\section*{Oxygen along the crystal when the melt gets shallower}

\subsection*{The exercise}

\textbf{Lecturer.} A silicon melt stands in a silica crucible with a flat bottom, a vertical wall and inner radius $R$. The initial depth is $h_0$, and a crystal of radius $aR$ is pulled from the melt. How does the oxygen concentration $C_x$ in the crystal change with the solidified mass fraction $g$?

\textbf{Student.} Which premises may I use?

\textbf{Lecturer.} The melt is well mixed and holds $C$ oxygen atoms per unit volume. Oxygen enters through the wetted silica with flux $k_c(C_{\mathrm{sat}}-C)$, on the bottom and the side alike. It leaves through the free surface with flux $k_sC$, so the gas above counts as free of oxygen. The transfer coefficients $k_c$ and $k_s$ are constant. The crystal takes up $C_x=k_0C$. Melt and crystal have equal densities, and the crystal ends at the melt level. The depth is then $h=h_0(1-g)$.

\textbf{Student.} So the wetted area is the bottom plus the side, and the free surface is the ring around the crystal:
\begin{equation}
A_c=\pi R^2+2\pi Rh=\pi R^2S,\qquad A_s=\pi R^2(1-a^2),
\label{areas}
\end{equation}
\begin{equation}
S(g)=1+\frac{2h_0(1-g)}{R}.
\label{S}
\end{equation}

\textbf{Lecturer.} Yes. Before pulling starts, the melt has come to a balance between dissolution and evaporation. Take a shallow charge with $h_0/R=0.3$ and a crystal with $a=0.4$. The model also needs two assumed parameters, $k_s/k_c=5$ and $k_0=1.25$. Find $C_x$ at $g=0.8$ as a fraction of its value at the seed end, $g=0$.

\subsection*{Wrong attempt: the fall is put down to normal freezing}

\textbf{Lecturer.} Your first attempt is wrong, and so is its answer. Read it out under that heading, and we will look for the fault.

\textbf{Student.} \emph{(Wrong attempt.)} I began with the balance before pulling. Setting $k_cA_c(C_{\mathrm{sat}}-C)=k_sA_sC$ at $g=0$ gives
\begin{equation}
\frac{C(0)}{C_{\mathrm{sat}}}=\frac{S(0)}{S(0)+\beta},\qquad
\beta=\frac{k_s}{k_c}(1-a^2).
\label{start}
\end{equation}
With the numbers above, $C(0)/C_{\mathrm{sat}}=0.276$. Then I let the crystal grow. Freezing a layer removes the volume $-\pi R^2\,dh$ from the melt, and this volume carries away oxygen at concentration $k_0C$. So I wrote
\begin{equation}
d(hC)=k_0C\,dh\qquad\text{(wrong here)}.
\label{wrongline}
\end{equation}
Hence $h\,dC=(k_0-1)C\,dh$, and integration gives
\begin{equation}
\frac{C_x(g)}{C_x(0)}=(1-g)^{k_0-1}\qquad\text{(wrong here)}.
\label{wrongresult}
\end{equation}
Since $k_0$ is above one, the crystal takes more than its share and the melt is depleted. My answer was a ratio of 0.669, a fall of 33.1 percent, caused by segregation.

\textbf{Lecturer.} That is the wrong answer, with the wrong cause attached.

\textbf{Student.} I don't see why. The profile is supposed to fall, and mine falls.

\textbf{Lecturer.} A correct sign does not identify a mechanism. Let us test your profile against the fluxes you used yourself.

\subsection*{The symptom}

\textbf{Lecturer.} At $g=0$ you made the supply from the silica equal to the loss at the surface. Evaluate both again at $g=0.8$, with your own melt concentration. Divide them by $\pi R^2k_cC_{\mathrm{sat}}$ so that they are pure numbers.

\textbf{Student.} My melt now has $C/C_{\mathrm{sat}}=0.184$. The supply is $S(1-C/C_{\mathrm{sat}})=0.913$, and the loss is $\beta C/C_{\mathrm{sat}}=0.775$. The supply exceeds the loss by 17.9 percent of the loss.

\textbf{Lecturer.} Where does that surplus go?

\textbf{Student.} Into the crystal?

\textbf{Lecturer.} Your equation has already accounted for what the crystal takes. It says that the melt's inventory changes by the crystal's share and by nothing else. For that to hold, supply and loss must cancel at every $g$. They cancel at the seed end, where you imposed it, and they do not cancel here.

\textbf{Student.} Then the surplus must stay in the melt and raise $C$.

\textbf{Lecturer.} Yes, and this gives the direction of your error. Raising $C$ lowers the supply and raises the loss. The concentration at which the two agree therefore lies above yours. Your profile falls too far.

\textbf{Student.} Is there a quicker sign, one I could have seen without numbers?

\textbf{Lecturer.} Look at which quantities occur in your ratio. It contains $g$ and $k_0$, but neither $h_0/R$ nor $k_s/k_c$. A crucible that supplies oxygen through its wetted wall has dropped out of the problem. Now set $k_0=1$. Your formula makes the crystal uniform, although the wetted side wall still shrinks while the free surface keeps its area.

\subsection*{The faulty line}

\textbf{Student.} So the fault is in \eqref{wrongline}.

\textbf{Lecturer.} It is. That line describes a closed melt, which exchanges oxygen with the crystal alone. Normal freezing rests on that premise. Your melt is open at the silica and at the free surface.

\textbf{Student.} But the crystal does take oxygen out. I can't simply cross the line out.

\textbf{Lecturer.} We shall not cross it out. We add the missing fluxes and see which terms remain.

\subsection*{The mended derivation}

\textbf{Lecturer.} Let $w=-dh/dt$ be the speed at which the melt level sinks relative to the crucible bottom. Write the oxygen balance per unit crucible cross-section.

\textbf{Student.} The inventory is $hC$. Silica adds, the surface removes, and the crystal removes:
\begin{equation}
\frac{d(hC)}{dt}=k_cS(C_{\mathrm{sat}}-C)-k_s(1-a^2)C-k_0wC.
\label{balance}
\end{equation}

\textbf{Lecturer.} Expand the left side as $h\,dC/dt-wC$. Then use $h=h_0(1-g)$ and $w=h_0\,dg/dt$ to replace time by $g$.

\textbf{Student.} With $c=C/C_{\mathrm{sat}}$ and $\omega=w/k_c$, I get
\begin{equation}
\omega\left[(1-g)\frac{dc}{dg}+(k_0-1)c\right]=S(1-c)-\beta c.
\label{full}
\end{equation}

\textbf{Lecturer.} Both stories are in this equation. If the right side is absent, the bracket vanishes and your power law follows. If freezing is slow compared with dissolution, $\omega\to0$ and the right side must vanish instead.

\textbf{Student.} And the second case is what we call neglecting crystal uptake?

\textbf{Lecturer.} Yes. It drops the uptake together with the change of the melt's inventory, since both are proportional to $w$. What remains is supply equal to loss at each depth:
\begin{equation}
S(1-c)=\beta c\quad\Longrightarrow\quad c=\frac{S}{S+\beta}=\frac{1}{1+\beta/S}.
\label{steady}
\end{equation}
Multiply by $k_0C_{\mathrm{sat}}$ and insert $S$ and $\beta$:
\begin{equation}
C_x(g)=\frac{k_0C_{\mathrm{sat}}}{1+\dfrac{k_s(1-a^2)}{k_c\left[1+2h_0(1-g)/R\right]}}.
\label{result}
\end{equation}

\textbf{Student.} The $k_0$ in front is still above one. Doesn't it still help to make the profile fall?

\textbf{Lecturer.} It scales every point of the profile by the same factor. Differentiate, and see what sets the sign:
\begin{equation}
\frac{dC_x}{dg}=-k_0C_{\mathrm{sat}}\,\frac{2h_0}{R}\,\frac{\beta}{(S+\beta)^2}.
\label{slope}
\end{equation}
The slope is negative for any positive $k_0$. With $k_0$ below one, your power law would rise towards the tail, while \eqref{result} still falls.

\textbf{Student.} I have another objection. As the melt gets shallower, each unit of its volume touches more silica, because $A_c/V=1/h+2/R$ grows. Shouldn't the oxygen concentration rise?

\textbf{Lecturer.} Your expression for $A_c/V$ is right, but the conclusion leaves out the free surface. Its area per volume is $(1-a^2)/h$, and that grows too. The steady concentration depends on the ratio of the two areas, in which the volume cancels:
\begin{equation}
\frac{A_c}{A_s}=\frac{1+2h/R}{1-a^2}.
\label{arearatio}
\end{equation}
This ratio decreases as $h$ decreases. The side wall loses wetted area while the ring around the crystal stays the same, so the balance moves to a lower concentration.

\textbf{Student.} You let $\omega$ go to zero. With a finite pulling speed, my segregation term is still there. How do I know that it isn't the larger effect?

\textbf{Lecturer.} Estimate it. Let $c_q$ be the steady solution in \eqref{steady}, and write $c=c_q+\delta$. To first order in $\omega$, the bracket in \eqref{full} may be evaluated with $c_q$. The right side becomes $-(S+\beta)\delta$, so
\begin{equation}
\delta=-\frac{\omega}{S+\beta}\left[(1-g)\frac{dc_q}{dg}+(k_0-1)c_q\right].
\label{shift}
\end{equation}

\textbf{Student.} And the memory of the starting melt?

\textbf{Lecturer.} For constant $\omega$, a deviation present at the start obeys \eqref{full} without its source term $S$. It is multiplied by
\begin{equation}
F(g)=(1-g)^{\,k_0-1+(1+\beta)/\omega}\;e^{-2h_0g/(R\omega)}.
\label{memory}
\end{equation}
Take an assumed $\omega=0.05$. At $g=0.8$ the factor $F$ is below one part in a million, so the first-order shift remains. It lowers the melt concentration by 0.16 percent.

\textbf{Student.} So segregation does act in the direction I claimed.

\textbf{Lecturer.} At $g=0.8$, with these numbers, the net shift is downward. It combines your segregation term with the change of the steady concentration along the crystal, and it is less than a tenth of the error in your ratio. For this $\omega$, the fall is set by the wetted area.

\subsection*{The size of the error}

\textbf{Lecturer.} Now finish the exercise for the shallow charge. Divide \eqref{result} by its value at $g=0$.

\textbf{Student.} The factor $k_0C_{\mathrm{sat}}$ cancels:
\begin{equation}
\frac{C_x(g)}{C_x(0)}=\frac{S(g)}{S(0)}\,\frac{S(0)+\beta}{S(g)+\beta}.
\label{ratio}
\end{equation}
Here $\beta=4.20$. The area factor $S$ drops from 1.60 at the seed end to 1.12 at $g=0.8$. The ratio is 0.763, a fall of 23.7 percent.

\textbf{Lecturer.} Compare that with the wrong attempt.

\textbf{Student.} I had 0.669. My tail concentration was too low by 12.4 percent of the correct value, and I overstated the fall by a factor of 1.40.

\textbf{Lecturer.} There is also a floor that you went through. Let the whole charge freeze, so that $g\to1$ and $S\to1$. The bottom is still wetted, and the ratio tends to
\begin{equation}
\frac{C_x(1)}{C_x(0)}=\frac{1+\beta/S(0)}{1+\beta}.
\label{floor}
\end{equation}
For this charge the floor is 0.697. Your answer lay below it with part of the melt still in the crucible. Your power law even goes to zero at $g=1$ when $k_0$ is above one.

\textbf{Student.} Suppose I had treated $k_0$ as adjustable. I could have chosen it to give the correct ratio at $g=0.8$. Then my formula would be as good as yours.

\textbf{Lecturer.} Try it. Which value do you need?

\textbf{Student.} I solve $(1-g)^{k-1}=0.763$ at that point and find $k=1.17$.

\textbf{Lecturer.} Keep that value and go to $g=0.4$.

\textbf{Student.} The fitted power law gives 0.918, and the balance gives 0.887. They disagree, although I forced them to agree at both the seed end and the later point.

\textbf{Lecturer.} The shapes differ, so one fitted number does not turn one mechanism into the other. Next, halve the initial depth and keep everything else.

\textbf{Student.} The area factor now starts closer to one, so it has less to lose. The balance gives a ratio of 0.853 at $g=0.8$, a weaker fall than before. The fitted power law stays at 0.763, because it contains no depth.

\textbf{Lecturer.} That separates the two explanations. Collect the results for the original depth, with the assumed $k_0=1.25$ in the wrong column.

\begin{center}
\begin{tabular}{cccc}
$g$ & $S(g)$ & $C_x(g)/C_x(0)$, balance & $C_x(g)/C_x(0)$, wrong attempt\\
\hline
0 & 1.60 & 1 & 1\\
0.4 & 1.36 & 0.887 & 0.880\\
0.8 & 1.12 & 0.763 & 0.669
\end{tabular}
\end{center}

\textbf{Student.} At $g=0.4$ my wrong value is nearly the same as the correct one.

\textbf{Lecturer.} There the two curves differ by 0.74 percent of the correct value, and at $g=0.8$ by 12.4 percent. A comparison at the first point alone would have hidden the slip.

The balance and the wrong attempt nearly coincide in the early part of the crystal, but towards the tail the wrong curve drops away and passes below the floor, while the balance stays above it. Both ratios are plotted against $g$ for $h_0/R=0.3$, $a=0.4$, $k_s/k_c=5$ and $k_0=1.25$.

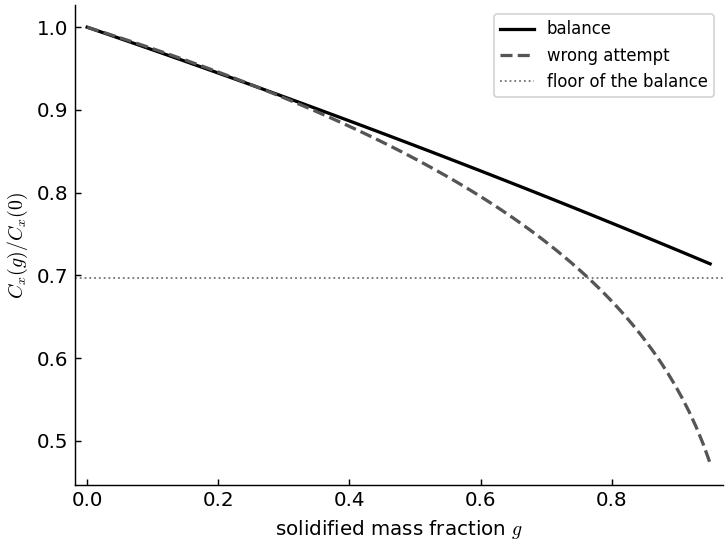

\textbf{Student.} Then my corrected answer is this. The oxygen falls towards the tail because the sinking melt uncovers the side wall while the evaporating ring keeps its area. The coefficient $k_0$ sets the level of the profile, and the ratio 0.763 does not depend on it.

\textbf{Lecturer.} Under the premises of slow freezing, a well-mixed melt and constant transfer coefficients, that is what \eqref{result} says.